# Dynamical stability and the energy of a frozen phonon: comments in the margin

**The claim.** Let $U_2$ be the part of a crystal's potential energy that is quadratic in the displacements, and $D(\mathbf q)$ the dynamical matrix.

1. $U_2\ge 0$ for all displacements if and only if $D(\mathbf q)$ is positive semidefinite at every $\mathbf q$.
2. Let $D(\mathbf q)\mathbf e=\omega^2\mathbf e$ with $\mathbf e^\dagger\mathbf e=1$. The static pattern $\mathbf u_{\mathbf R j}=A\,M_j^{-1/2}\,\mathrm{Re}[\mathbf e_j e^{i\mathbf q\cdot\mathbf R}]$ costs, per primitive cell,
$$\frac{U_2}{N}=\begin{cases}\omega^2A^2/4, & 2\mathbf q\ \text{not a reciprocal lattice vector},\\ \omega^2A^2/2, & 2\mathbf q=\mathbf G,\ \mathbf e\ \text{real}.\end{cases}$$
3. If $\omega^2<0$, the pattern lowers the energy and has a motion that grows exponentially.

## Comments on the set-up

**"Expand about equilibrium."** What is needed is that the forces vanish in the reference structure, not that it is a minimum. In cubic SrTiO$_3$, with Ti at the cube centre, Sr at the corners and O at the face centres, every atom sits on an inversion centre. A force there would have to equal its own negative, so it is zero. The linear term is absent whether or not the structure is stable.

**"For all displacements."** Take a periodic box of $L$ cells along each primitive vector, $N=L^3$ in all, with the box shape fixed. The allowed wave vectors are $\mathbf q=\sum_i m_i\mathbf b_i/L$ with integer $m_i$, and "every $\mathbf q$" means each of these. The point R is $(\mathbf b_1+\mathbf b_2+\mathbf b_3)/2$, so the box contains it only if $L$ is even.

**Mass weighting.** Put $\mathbf w_{\mathbf R j}=\sqrt{M_j}\,\mathbf u_{\mathbf R j}$ and collect the components of one cell in a vector $\mathbf w_{\mathbf R}$. With real matrices $C(\mathbf h)$, the second derivatives of the energy divided by $\sqrt{M_jM_{j'}}$,
$$U_2=\tfrac12\sum_{\mathbf R,\mathbf h}\mathbf w_{\mathbf R}^T C(\mathbf h)\,\mathbf w_{\mathbf R+\mathbf h}\equiv\tfrac12 w^TKw,\qquad \ddot w=-Kw .$$
The order of differentiation does not matter, so $C(-\mathbf h)=C(\mathbf h)^T$ and $K$ is symmetric.

**Which phase convention?** Here the phase belongs to the cell, not to the atom:
$$D(\mathbf q)=\sum_{\mathbf h}C(\mathbf h)e^{i\mathbf q\cdot\mathbf h}.$$
This matrix is Hermitian, satisfies $D(-\mathbf q)=D(\mathbf q)^*$ and is periodic in $\mathbf q$. At $2\mathbf q=\mathbf G$ each phase is $\pm1$. There $D$ is real symmetric, and its eigenvectors can be chosen real.

**Why a real pattern may be inserted.** Write $p_{\mathbf R}=A\,\mathrm{Re}[\mathbf e\,e^{i\mathbf q\cdot\mathbf R}]$. Applying $K$ to the complex wave gives $D(\mathbf q)\mathbf e\,e^{i\mathbf q\cdot\mathbf R}=\omega^2\mathbf e\,e^{i\mathbf q\cdot\mathbf R}$. Since $K$ and $\omega^2$ are real, the real part obeys
$$Kp=\omega^2p .$$

## First derivation: Fourier components of the energy

**Splitting the quadratic form.** Expand
$$\mathbf w_{\mathbf R}=N^{-1/2}\sum_{\mathbf q}\mathbf W_{\mathbf q}e^{i\mathbf q\cdot\mathbf R},\qquad \mathbf W_{-\mathbf q}=\mathbf W_{\mathbf q}^*,$$
where the second relation keeps $\mathbf w$ real. Because $\mathbf w_{\mathbf R}^T=\mathbf w_{\mathbf R}^\dagger$,
$$U_2=\frac1{2N}\sum_{\mathbf q,\mathbf q'}\mathbf W_{\mathbf q'}^\dagger\Big[\sum_{\mathbf h}C(\mathbf h)e^{i\mathbf q\cdot\mathbf h}\Big]\mathbf W_{\mathbf q}\sum_{\mathbf R}e^{i(\mathbf q-\mathbf q')\cdot\mathbf R}.$$
The last sum is $N$ for $\mathbf q=\mathbf q'$ and zero otherwise. Hence
$$U_2=\tfrac12\sum_{\mathbf q}\mathbf W_{\mathbf q}^\dagger D(\mathbf q)\mathbf W_{\mathbf q}.$$

**The "if" half.** If every $D(\mathbf q)$ is positive semidefinite, every term is non-negative, and so is $U_2$.

**The "only if" half, with its reality condition.** The components $\mathbf W_{\mathbf q}$ and $\mathbf W_{-\mathbf q}$ are not independent, so one cannot excite a single wave vector at will. The pattern $p$ respects this constraint. There are two cases.

- If $2\mathbf q\ne\mathbf G$, then $\mathbf q$ and $-\mathbf q$ are different members of the sum. The pattern has $\mathbf W_{\mathbf q}=\tfrac12\sqrt N A\,\mathbf e$ and $\mathbf W_{-\mathbf q}=\tfrac12\sqrt N A\,\mathbf e^*$. Since $D(-\mathbf q)\mathbf e^*=\omega^2\mathbf e^*$, both terms are equal:
$$U_2=\tfrac12\cdot2\cdot\tfrac14NA^2\omega^2=\tfrac14N\omega^2A^2 .$$
- If $2\mathbf q=\mathbf G$, then $\mathbf q$ and $-\mathbf q$ are the same member. With real $\mathbf e$ its component is $\mathbf W_{\mathbf q}=\sqrt N A\,\mathbf e$, and
$$U_2=\tfrac12N\omega^2A^2 .$$

A negative eigenvalue at any allowed $\mathbf q$ therefore supplies a real displacement with $U_2<0$. This proves claims 1 and 2.

**From energy to growth.** Insert $w=s(t)\,p$ into $\ddot w=-Kw$. The result is $\ddot s=-\omega^2s$. For $\omega^2=-\gamma^2$ with $\gamma>0$, $s=e^{\gamma t}$ is a solution, which is claim 3.

## Second derivation: motion and conservation of energy

This route does not expand the potential energy in waves. It reads the energy off the kinetic energy of suitable motions. Let $T=\tfrac12\dot w^T\dot w$ and $E=T+U_2$. Since $K$ is symmetric, $\dot E=\dot w^T(\ddot w+Kw)=0$.

**Energy of the pattern without evaluating $U_2$.** Because $Kp=\omega^2p$, each sign of $\omega^2$ has a simple motion through $p$.

- $\omega^2>0$: take $w=p\cos\omega t$. At $t=0$ the energy is all potential, $E=U_2(p)$. At $t=\pi/2\omega$ the displacement is zero, and $E=T=\tfrac12\omega^2p^Tp$.
- $\omega^2=0$: take $w=pt$. Here $T$ is constant, so $U_2(pt)$ keeps its value at $t=0$, which is zero.
- $\omega^2=-\gamma^2<0$: take $w=pe^{\gamma t}$. As $t\to-\infty$ both $w$ and $\dot w$ vanish, so $E=0$ at all times. At $t=0$ this gives $U_2(p)=-T=-\tfrac12\gamma^2p^Tp$.

In all three cases $U_2(p)=\tfrac12\omega^2p^Tp$. The third also shows where the kinetic energy of a growing mode comes from: the potential energy falls by the same amount.

**Counting the squares.** In one cell
$$|p_{\mathbf R}|^2=\tfrac12A^2\big(1+\mathrm{Re}[\mathbf e^T\mathbf e\,e^{2i\mathbf q\cdot\mathbf R}]\big).$$
Let $z=\sum_{\mathbf R}e^{2i\mathbf q\cdot\mathbf R}$. Shifting the sum by a primitive vector $\mathbf a_i$ leaves it unchanged but also multiplies it by $e^{2i\mathbf q\cdot\mathbf a_i}$. So $z=0$ unless all three factors equal 1, that is, unless $2\mathbf q=\mathbf G$, where $z=N$. Therefore $p^Tp=NA^2/2$ in general, and $p^Tp=NA^2$ at $2\mathbf q=\mathbf G$ with $\mathbf e$ real. Claim 2 follows.

**A negative eigenvalue makes $U_2$ negative somewhere.** This is the third motion above, since $p\ne0$.

**Conversely, a negative $U_2$ needs a negative eigenvalue.** Suppose $U_2(w_0)<0$ for some $w_0$. Release the crystal from rest at $w_0$, so that $E=U_2(w_0)<0$. Follow $J=\tfrac12w^Tw$:
$$\dot J=w^T\dot w,\qquad \ddot J=2T-2U_2=4T-2E .$$
The Cauchy–Schwarz inequality gives $\dot J^2\le(w^Tw)(\dot w^T\dot w)=4JT$, and so
$$J\ddot J-\dot J^2\ge-2EJ>0 .$$
Thus $\ln J$ is strictly convex. It starts with zero slope, so at any later time $t_1>0$ its slope $k$ is positive, and afterwards $J\ge J(t_1)e^{k(t-t_1)}$. The displacement grows exponentially.

Now suppose that every $D(\mathbf q)$ were positive semidefinite. The Fourier components of the motion obey $\ddot{\mathbf W}_{\mathbf q}=-D(\mathbf q)\mathbf W_{\mathbf q}$, which conserves $\dot{\mathbf W}_{\mathbf q}^\dagger\dot{\mathbf W}_{\mathbf q}+\mathbf W_{\mathbf q}^\dagger D(\mathbf q)\mathbf W_{\mathbf q}$. The second term would be non-negative, so $|\dot{\mathbf W}_{\mathbf q}|$ would be bounded and $|\mathbf W_{\mathbf q}|$ could grow at most linearly. A finite sum of such components cannot grow exponentially. This contradiction completes claim 1, and the motion $pe^{\gamma t}$ gives claim 3.

## What each route assumes

**Both routes** assume vanishing forces in the reference structure, a potential energy with second derivatives there, lattice periodicity and a finite periodic box of fixed shape.

**The first route** needs, for claims 1 and 2, the symmetry of second derivatives and the orthogonality of lattice waves. It uses no equation of motion until claim 3. The masses enter those two claims as positive scale factors, so they cannot change whether $U_2$ is non-negative.

**The second route** assumes classical, undamped motion under the quadratic energy from the start. In return it shows that any displacement with $U_2<0$, not just an eigenvector, runs away when released from rest.

**Passing to the infinite crystal** takes one more premise: force constants whose absolute values have a finite sum. Then $D(\mathbf q)$ is continuous. The wave vectors of all boxes together are dense, so positive semidefiniteness on them extends to every $\mathbf q$.

**Why "semidefinite".** A uniform translation costs no energy, so $D(\mathbf 0)$ has zero eigenvalues even in a stable crystal. Along any direction with $\omega^2=0$, the quadratic energy leaves the sign of the full energy change open. Along a pattern with $\omega^2<0$, the full energy does fall for small enough amplitude if its remainder after $U_2$ is of third order.

## Comments at the point R of cubic SrTiO$_3$

**An eigenvector found by symmetry.** At R, $\mathbf q=(\pi/a)(1,1,1)$ and the phase is $(-1)^{n_1+n_2+n_3}$. Put the cell origin on Ti. Let O$_1$ at $(a/2,0,0)$ move along $+y$ and O$_2$ at $(0,a/2,0)$ along $-x$ by the same distance $d$, with all other atoms of the cell at rest. The alternating phase makes the oxygen at $(-a/2,0,0)$ move along $-y$, so to first order each octahedron turns about $z$, and its neighbours turn the opposite way.

This pattern is even under inversion at Ti, even under the fourfold rotation about $z$, and odd under the mirror $x\to-x$. The other R displacements fail at least one test:

- Ti displacements are odd under inversion.
- Sr displacements have no part that is even under the fourfold rotation, because the phase adds a factor $-1$.
- For O$_3$ at $(0,0,a/2)$ the rotation leaves motion along $z$, which is even under the mirror.
- For O$_1$ and O$_2$ the rotation excludes motion along $z$, and the mirror excludes motion along the Ti–O line.

Since $D$ at R commutes with these operations, it maps the pattern to a multiple of itself. The eigenvector is real, with entries $\hat{\mathbf y}/\sqrt2$ on O$_1$ and $-\hat{\mathbf x}/\sqrt2$ on O$_2$.

**From $A$ to an angle.** The displacement is $d=A/\sqrt{2M_{\rm O}}$, and for a small angle $\varphi$ it is $d=a\varphi/2$. The second line of claim 2 becomes
$$\frac{U_2}{N}=\tfrac12\omega^2A^2=M_{\rm O}\omega^2d^2=\tfrac14M_{\rm O}\omega^2a^2\varphi^2 .$$
This is the energy per five-atom cell. The smallest cell that repeats the pattern holds two of these and has twice the energy.

**Numbers for a model.** Take $a=$ 3.905 Å (compiled room-temperature value, listed by Yubo Zhang 2017) and $M_{\rm O}=$ 15.999 amu. Let the rotation mode have $\omega^2=-\gamma^2$ with an assumed $\hbar\gamma=$ 8 meV, and freeze in an assumed angle $\varphi=$ 0.035 rad. Then $d=$ 0.0683 Å and $U_2/N=$ −1.14 meV. The factor $1/4$, wrongly used at R, would give −0.572 meV. These energies belong to the model, since they rest on the assumed $\gamma$ and $\varphi$.

**How fast it grows.** Released from rest at $\varphi_0$, the model follows $\varphi(t)=\varphi_0\cosh\gamma t$. From an assumed $\varphi_0=$ 0.001 rad it reaches the angle above after
$$t=\gamma^{-1}\operatorname{arcosh}(\varphi/\varphi_0),$$
which is 350 fs.

The rotation angle $\varphi(t)$ is plotted on a logarithmic scale against the time after release from rest, with $\hbar\gamma=$ 8 meV and $\varphi_0=$ 0.001 rad held fixed. The curve starts with zero slope and then approaches the straight line of the pure exponential $\tfrac12\varphi_0e^{\gamma t}$. The marked lines show where it reaches $\varphi=$ 0.035 rad.

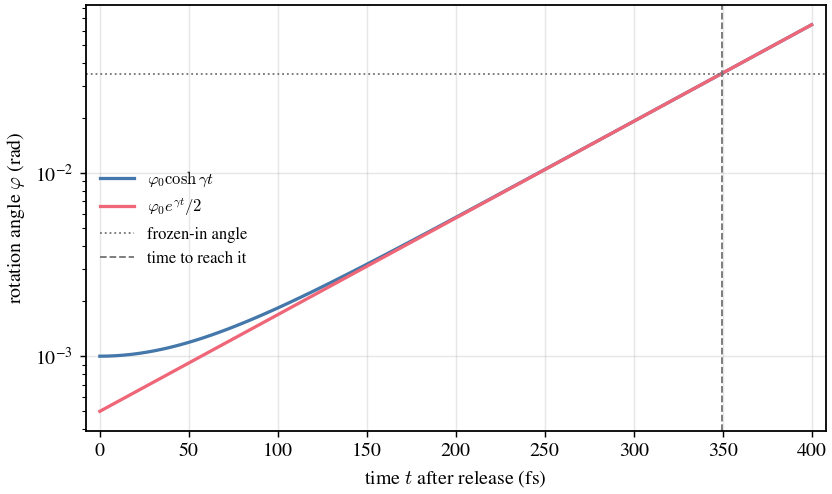

**Why the factor jumps from 1/4 to 1/2.** Keep the same real $\mathbf e$ and move the wave vector to $\mathbf q=\mathbf R_{\rm pt}+\boldsymbol\delta$, where $\mathbf R_{\rm pt}$ is the point R. The mass-weighted amplitude in cell $\mathbf R$ is then $A\cos(\boldsymbol\delta\cdot\mathbf R)$ times the alternating sign. Its mean square is $A^2/2$ when $2\boldsymbol\delta$ is not a reciprocal lattice vector, and $A^2$ when $\boldsymbol\delta=0$. The jump lies in the mean square of the pattern, not in $\omega^2$.

**A phase trap at R.** If the phase is attached to atomic positions $\boldsymbol\tau_j$ instead of cells, the eigenvector becomes $\mathbf e'_j=\mathbf e_je^{-i\mathbf q\cdot\boldsymbol\tau_j}$. For both moving oxygens $\mathbf q\cdot\boldsymbol\tau_j=\pi/2$, so $\mathbf e'=-i\,\mathbf e$. Combining this $\mathbf e'$ with the cell phase $e^{i\mathbf q\cdot\mathbf R}$ and taking the real part gives no displacement at all. With its own phase $e^{i\mathbf q\cdot(\mathbf R+\boldsymbol\tau_j)}$ it restores the rotation pattern.